\section*{Shunt and series loci of identical tunnel junctions}

A magnetic tunnel junction is read in its parallel state P and in its antiparallel state A. The measured resistances are $R_P$ and $R_A$, the measured conductances are $G_P=1/R_P$ and $G_A=1/R_A$, and the magnetoresistance ratio is
\begin{equation}
M=\frac{R_A-R_P}{R_P}=\frac{G_P}{G_A}-1 .
\label{eq:def}
\end{equation}
Lower-case letters denote the bare junction: $r_P=1/g_P$, $r_A=1/g_A$, with $r_A>r_P>0$ and intrinsic ratio $M_0=r_A/r_P-1$. Let
\begin{equation}
\Delta_G=g_P-g_A,\qquad \Delta_R=r_A-r_P .
\label{eq:deltas}
\end{equation}
Each pillar is one point $(R_P,M)$ of a scatter plot. If the pillars have no series resistance and differ only in a shunt conductance, the points lie on
\begin{equation}
M=\frac{R_P\,\Delta_G}{1-R_P\,\Delta_G},\qquad 0<R_P\le r_P .
\label{eq:shunt}
\end{equation}
If they have no shunt and differ only in a series resistance, the points lie on
\begin{equation}
M=\frac{\Delta_R}{R_P},\qquad R_P\ge r_P .
\label{eq:series}
\end{equation}
The first locus rises with $R_P$ and the second falls. The comments below are headed by the words or symbols they explain.

\paragraph{``Identical'': what is held fixed.}
Four premises are used. (i) All pillars share the same $r_P$ and $r_A$. (ii) The junction is ohmic at the reading voltage. (iii) The shunt conductance $s\ge 0$ is the same in both magnetic states. (iv) So is the series resistance $q\ge 0$.

Premise (ii) is needed because a series element takes part of the applied voltage $V$. The junction receives $Vr/(r+q)$, which differs between the states and between pillars with different $q$. If $r$ depended on voltage, $r_P$ and $r_A$ would shift from pillar to pillar and premise (i) would fail.

\paragraph{``$\Delta_G$ is fixed'': the shunt locus.}
A shunt lies in parallel with the junction, so conductances add:
\begin{equation}
G_P=g_P+s,\qquad G_A=g_A+s .
\label{eq:addG}
\end{equation}
Subtraction removes $s$ and leaves $G_P-G_A=\Delta_G$ for every pillar. Hence $G_A=G_P-\Delta_G$, and (\ref{eq:def}) gives
\begin{equation}
M=\frac{G_P-G_A}{G_A}=\frac{\Delta_G}{G_P-\Delta_G}.
\label{eq:MG}
\end{equation}
Multiplying numerator and denominator by $R_P=1/G_P$ yields (\ref{eq:shunt}). The resistance difference is not fixed here. It equals
\begin{equation}
R_A-R_P=\frac{\Delta_G}{(g_A+s)(g_P+s)},
\label{eq:dRs}
\end{equation}
which decreases as $s$ grows.

\paragraph{``$\Delta_R$ is fixed'': the series locus.}
A series element carries the same current as the junction, so resistances add:
\begin{equation}
R_P=r_P+q,\qquad R_A=r_A+q .
\label{eq:addR}
\end{equation}
Subtraction removes $q$ and leaves $R_A-R_P=\Delta_R$. Division by $R_P$ gives (\ref{eq:series}). Now the conductance difference varies: it is $\Delta_R/[(r_P+q)(r_A+q)]$, which decreases as $q$ grows.

\paragraph{``$1-R_P\Delta_G$'': why the pole is not reached.}
Expression (\ref{eq:shunt}) diverges at $R_P=1/\Delta_G$. A non-negative shunt gives $R_P\le r_P$, so
\begin{equation}
R_P\,\Delta_G\le r_P\,\Delta_G=1-\frac{g_A}{g_P}=\frac{M_0}{1+M_0}<1 .
\label{eq:pole}
\end{equation}
The denominator therefore stays at or above $1/(1+M_0)$. At the end point $R_P=r_P$ the formula returns $M=M_0$. The series locus also starts at $(r_P,M_0)$, so the two curves meet there and occupy opposite sides of the vertical line $R_P=r_P$.

\paragraph{``Opposite directions'': the slopes.}
Differentiating (\ref{eq:shunt}) and (\ref{eq:series}) gives
\begin{equation}
\left(\frac{dM}{dR_P}\right)_{\rm shunt}=\frac{\Delta_G}{(1-R_P\Delta_G)^2}>0,
\qquad
\left(\frac{dM}{dR_P}\right)_{\rm series}=-\frac{\Delta_R}{R_P^2}<0 .
\label{eq:slopes}
\end{equation}
Logarithmic slopes are free of units. On the shunt locus $1/(1-R_P\Delta_G)=G_P/G_A=1+M$, so
\begin{equation}
\left(\frac{d\ln M}{d\ln R_P}\right)_{\rm shunt}=1+M,
\qquad
\left(\frac{d\ln M}{d\ln R_P}\right)_{\rm series}=-1 .
\label{eq:logslopes}
\end{equation}
At the common point the shunt branch is thus steeper than the series branch by the factor $1+M_0$. In these formulas $M$ is a pure number; a ratio quoted in percent is first divided by one hundred.

\paragraph{``The common point'': a corner at the top.}
Let both parasitics be present, with the shunt directly across the junction and the series element outside. Write $u_P=1/(g_P+s)$ and $u_A=1/(g_A+s)$. Then
\begin{equation}
M=\frac{u_A-u_P}{u_P+q}\le\frac{u_A-u_P}{u_P}=\frac{\Delta_G}{g_A+s}\le\frac{\Delta_G}{g_A}=M_0 .
\label{eq:max}
\end{equation}
The first inequality is an equality for $q=0$ and the second for $s=0$. Under the four premises no pillar lies above $M_0$, and the bare junction alone reaches it.

\paragraph{``Magnetoresistance ratio'': the choice of denominator.}
Some definitions divide by $R_A$ instead. That ratio is $M'=(R_A-R_P)/R_A=M/(1+M)$, and the loci become
\begin{equation}
M'_{\rm shunt}=R_P\,\Delta_G,\qquad M'_{\rm series}=\frac{\Delta_R}{R_P+\Delta_R}.
\label{eq:Mprime}
\end{equation}
The shunt locus is now a straight line aimed at the origin. Since $dM'/dM=1/(1+M)^2>0$, the signs of both slopes survive the change of definition.

The sign of $M_0$ matters more. If $r_A<r_P$, the algebra leading to (\ref{eq:shunt}) and (\ref{eq:series}) is unchanged, but $\Delta_G$ and $\Delta_R$ are negative. Both slopes in (\ref{eq:slopes}) then change sign. They remain opposite, and a plot of $|M|$ restores the rising shunt branch and the falling series branch. The remaining comments keep $M_0>0$.

\paragraph{``Loci'': two ways to make them straight.}
Taking reciprocals of (\ref{eq:MG}) and (\ref{eq:series}) gives
\begin{equation}
\left(\frac1M\right)_{\rm shunt}=\frac{G_P}{\Delta_G}-1,
\qquad
\left(\frac1M\right)_{\rm series}=\frac{R_P}{\Delta_R}.
\label{eq:lines}
\end{equation}
For shunts, $1/M$ against $G_P$ is a line with intercept $-1$. For series elements, $1/M$ against $R_P$ is a line with intercept $0$. Each line has one free parameter, its slope. A fitted intercept that differs from the required value beyond its uncertainty contradicts the premises behind that line.

\paragraph{``Variable shunts'' behind a constant electrode.}
Suppose every pillar has the same $q>0$ and the shunts vary. The measured conductance difference is then no longer fixed, and (\ref{eq:shunt}) applies to the inner resistance $u_P=R_P-q$. Let $\mu=u_P\Delta_G/(1-u_P\Delta_G)$ be the ratio of the shunted junction without the electrode. Because $u_A-u_P=\mu u_P$,
\begin{equation}
M=\frac{\mu\,u_P}{u_P+q}=\frac{u_P^2\,\Delta_G}{(1-u_P\Delta_G)(u_P+q)} .
\label{eq:Mu}
\end{equation}
Take the logarithm, differentiate with respect to $u_P$ at fixed $q$, and multiply by $R_P=u_P+q$. With $u_P\Delta_G/(1-u_P\Delta_G)=\mu$ this gives
\begin{equation}
\left(\frac{d\ln M}{d\ln R_P}\right)_{q}=\left(1+\frac{q}{u_P}\right)(2+\mu)-1>0 .
\label{eq:slopeq}
\end{equation}
The slope stays positive for any constant $q$, and at a given $\mu$ the electrode increases it.

In the reverse case, constant $s$ and variable $q$, the difference $u_A-u_P$ is the same for all pillars. Then $M=(u_A-u_P)/R_P$, and the logarithmic slope is again $-1$. The shunt lowers the numerator and leaves the shape of the curve intact.

\paragraph{``Shunt'': does it bypass the electrode too?}
A leakage path may instead bridge the junction and the series element together. Then
\begin{equation}
G_P=s+\frac{1}{r_P+q},\qquad G_A=s+\frac{1}{r_A+q}.
\label{eq:outer}
\end{equation}
For constant $q$ and variable $s$, the difference $G_P-G_A$ is fixed, so (\ref{eq:shunt}) holds for the measured $R_P$ with $\Delta_G$ replaced by $1/(r_P+q)-1/(r_A+q)$. For constant $s$ and variable $q$,
\begin{equation}
M=\frac{\Delta_R}{(r_P+q)\,[1+s(r_A+q)]} .
\label{eq:outerM}
\end{equation}
This falls as $q$ grows, while $R_P=1/G_P$ rises. The signs of the two slopes therefore do not depend on which of the two circuits applies.

\paragraph{``Slope'': when both parasitics scatter.}
Return to the circuit with the shunt directly across the junction. Let $a=q/r_P$ and $b=s\,r_P$ be small. To first order,
\begin{equation}
\ln\frac{R_P}{r_P}=a-b,\qquad \ln\frac{M}{M_0}=-a-(1+M_0)\,b .
\label{eq:lin}
\end{equation}
The coefficient of $b$ in the second expression follows from $M=\Delta_G/(g_A+s)$ at $q=0$, whose logarithmic derivative at $s=0$ is $-1/g_A=-(1+M_0)r_P$. If $a$ and $b$ vary independently, the cross terms drop out of the covariance, and
\begin{equation}
{\rm Cov}(\ln R_P,\ln M)=(1+M_0)\,{\rm Var}(b)-{\rm Var}(a).
\label{eq:cov}
\end{equation}
The cloud tilts upward when ${\rm Var}(b)>{\rm Var}(a)/(1+M_0)$ and downward when the inequality is reversed. At equality the covariance vanishes although both parasitics are present. An untilted cloud is therefore no proof of clean pillars.

\paragraph{``Identical'' once more: area spread reverses the signs.}
Drop premise (i) and let the junction area vary at constant resistance--area product and constant $M_0$. Then $r_P$ varies while $r_A=(1+M_0)r_P$. Without parasitics $M=M_0$ for all pillars, and the cloud is horizontal. With the same series resistance $q$ in every pillar, $r_P=R_P-q$ and
\begin{equation}
M=\frac{M_0\,r_P}{R_P}=M_0\left(1-\frac{q}{R_P}\right),
\label{eq:areaq}
\end{equation}
which \emph{rises} with $R_P$. With the same shunt $s$ in every pillar, $g_P=G_P-s$ and $g_A=g_P/(1+M_0)$, so
\begin{equation}
M=\frac{g_P-g_A}{g_A+s}=\frac{M_0(G_P-s)}{G_P+M_0 s}=M_0\,\frac{1-sR_P}{1+M_0\,sR_P},
\label{eq:areas}
\end{equation}
which \emph{falls} with $R_P$, because its derivative is $-M_0(1+M_0)s/(1+M_0sR_P)^2$. A constant electrode combined with area spread thus imitates the sign expected from variable shunts, and a constant shunt imitates variable series resistance.

The fixed differences separate the cases. Along (\ref{eq:areaq}), the condition $G_P-G_A=C$ with $C>0$ reads
\begin{equation}
M_0(R_P-q)=C\,R_P\,[(1+M_0)R_P-M_0q],
\label{eq:quadq}
\end{equation}
a quadratic equation in $R_P$ with at most two roots. Three pillars with different $R_P$ and one common conductance difference therefore exclude (\ref{eq:areaq}), whereas variable shunts produce that pattern. Likewise, $R_A-R_P=MR_P=C'$ along (\ref{eq:areas}) is a quadratic equation in $R_P$. Three different $R_P$ with one common resistance difference exclude a constant shunt with area spread.

\paragraph{``Signature'': reading a single pillar.}
If $r_P$ and $r_A$ are known, the two measured resistances determine $s$ and $q$. The series element cancels from $R_A-R_P$, so (\ref{eq:dRs}) holds with both parasitics present. Put $y=g_A+s$. Then $g_P+s=y+\Delta_G$, and
\begin{equation}
y^2+\Delta_G\,y-\frac{\Delta_G}{R_A-R_P}=0 .
\label{eq:quad}
\end{equation}
The product of the roots is negative, so one root is positive:
\begin{equation}
y=\frac12\left[-\Delta_G+\sqrt{\Delta_G^2+\frac{4\Delta_G}{R_A-R_P}}\,\right].
\label{eq:y}
\end{equation}
The parasitics follow as
\begin{equation}
s=y-g_A,\qquad q=R_P-\frac{1}{y+\Delta_G}.
\label{eq:sq}
\end{equation}
A negative result for either quantity means that the point contradicts the premises.

\paragraph{Illustration: a low-resistance pillar between thin tantalum electrodes.}
Consider a model circular pillar with an assumed diameter of 100 nm, an assumed resistance--area product of 5 $\Omega\,\mu$m$^2$ in state P and an assumed intrinsic ratio of 120 \%. Division by the area gives $r_P=$ 637 $\Omega$.

The current reaches the pillar through two tantalum strips of equal thickness $t$. For uniform current along a strip of length $L$, width $w$ and resistivity $\varrho$, the resistance is $\varrho L/(wt)$. With $n$ the sum of $L/w$ over both strips,
\begin{equation}
q=\frac{\varrho\,n}{t}.
\label{eq:strip}
\end{equation}
The resistivity is assumed to be 2000 $\Omega\,$nm and $n$ is assumed to be 0.5. A thickness of 10 nm then gives $q=$ 100 $\Omega$. These strips are taken as the whole series resistance.

The table compares four pillars. The second has the electrodes and no shunt. The third has no series resistance and a shunt of 0.112 mS, chosen through (\ref{eq:shunt}) to give the same $M$ as the second. The fourth is a made-up reading.

\begin{center}
\begin{tabular}{lccccc}
\hline
Pillar & $R_P$ ($\Omega$) & $R_A$ ($\Omega$) & $M$ (\%) & $R_A-R_P$ ($\Omega$) & $G_P-G_A$ (mS)\\
\hline
bare & 636.6 & 1401 & 120 & 764 & 0.857\\
electrodes & 736.6 & 1501 & 104 & 764 & 0.691\\
shunt & 594.2 & 1210 & 104 & 616 & 0.857\\
reading & 700 & 1420 & 103 & 720 & 0.724\\
\hline
\end{tabular}
\end{center}

The second and third pillars have equal $M$, but their $R_P$ lie on opposite sides of the bare value. The electrodes preserve the resistance difference, and the shunt preserves the conductance difference.

The shunt locus rises to a corner at the bare junction, the series locus falls away from it, and the made-up reading lies below the series locus. Plotted is $M$ against $R_P$ from (\ref{eq:shunt}) and (\ref{eq:series}), with $r_P=$ 637 $\Omega$ and $M_0=$ 120 \% held fixed, together with the four pillars of the table.

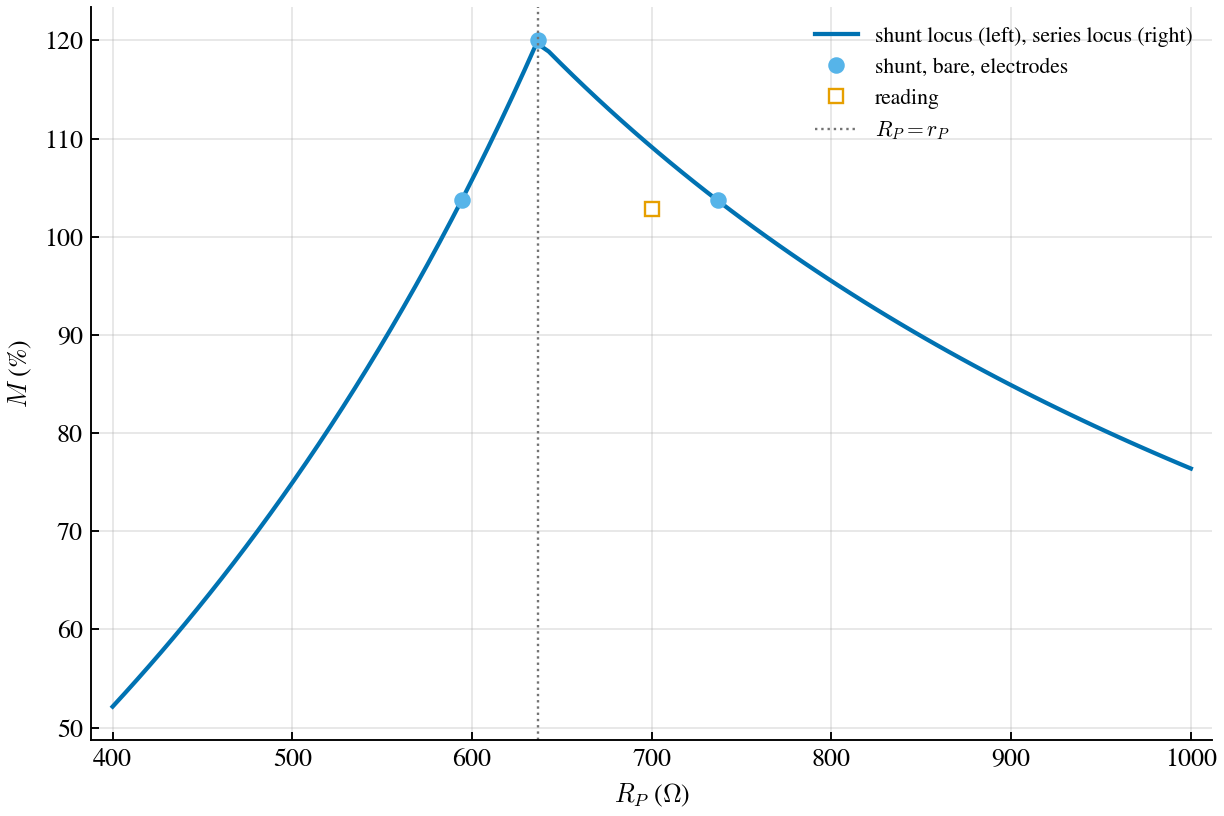

The reading preserves neither. If it were explained by series resistance alone, its $R_P$ would require $q=$ 63.4 $\Omega$, while its $M$ would require $q=$ 106 $\Omega$. Equations (\ref{eq:y}) and (\ref{eq:sq}) resolve the conflict with
\begin{center}
$s=$ 0.0296 mS \quad and \quad $q=$ 75.1 $\Omega$.
\end{center}
Both are positive, so the reading is compatible with the premises. By (\ref{eq:strip}), this series resistance corresponds to model electrodes 13.3 nm thick.